Take a crystal at zero temperature, held at zero pressure in the first of two model phases, each with a Murnaghan equation of state. Squeeze it hydrostatically, slowly enough to stay in equilibrium. No heat flows, so all the work done on it is stored as energy: $dE=-P\,dV$, where $E$ and $V$ are the mean energy and volume per atom and $P$ is the pressure. The crystal's path in the $E$–$V$ plane therefore carries its own pressure gauge, the downward slope.

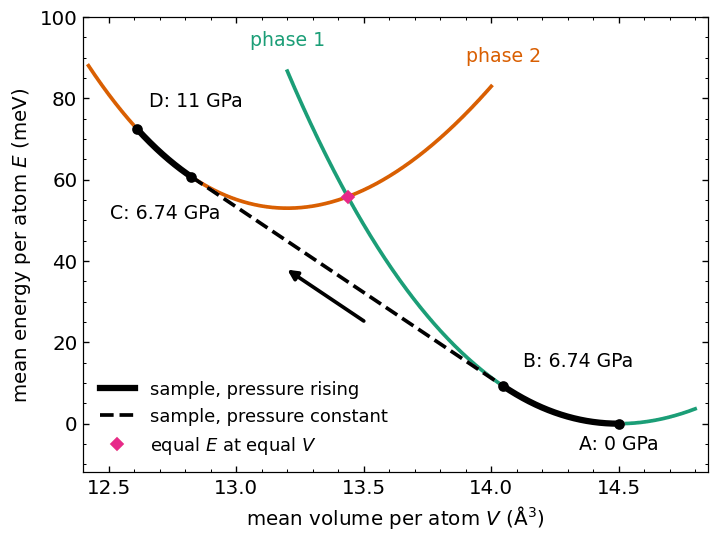

The crystal starts at A, where the teal curve is flat, and climbs to the left as the slope steepens. At fixed pressure, equilibrium minimises the enthalpy $H=E+PV$. At B, phase 2 reaches the same $H$ as phase 1, and conversion begins.

Let a fraction $x$ have converted. With interface energy and coherency strain neglected, $E$ and $V$ are both linear in $x$, so the crystal moves along a straight chord. Equal $H$ at the ends fixes the chord's slope at $-P$. Each phase is also at pressure $P$, so its own curve has that slope where the chord meets it: the chord is a common tangent. Its rise of about 52 meV over 1.23 Å$^3$ gives 42 meV/Å$^3$; dividing by 6.24 meV/Å$^3$ per GPa returns 6.7 GPa, in agreement with the labels.

Pause the crystal directly below the magenta diamond. It is nearly midway along the chord, so about half its atoms have converted. The vertical gap up to the diamond is the energy per atom saved by splitting into two phases rather than staying uniform at that volume. The slopes at the diamond show what uniformity would require: phase 1 strongly compressed, or phase 2 under tension, since the orange curve there rises to the right. Equal energy at equal volume is not coexistence, because the pressures differ even in sign.

At C the last of phase 1 is gone. Further shrinkage must again compress a single phase, so the slope resumes its steepening towards D.

Cost: the run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
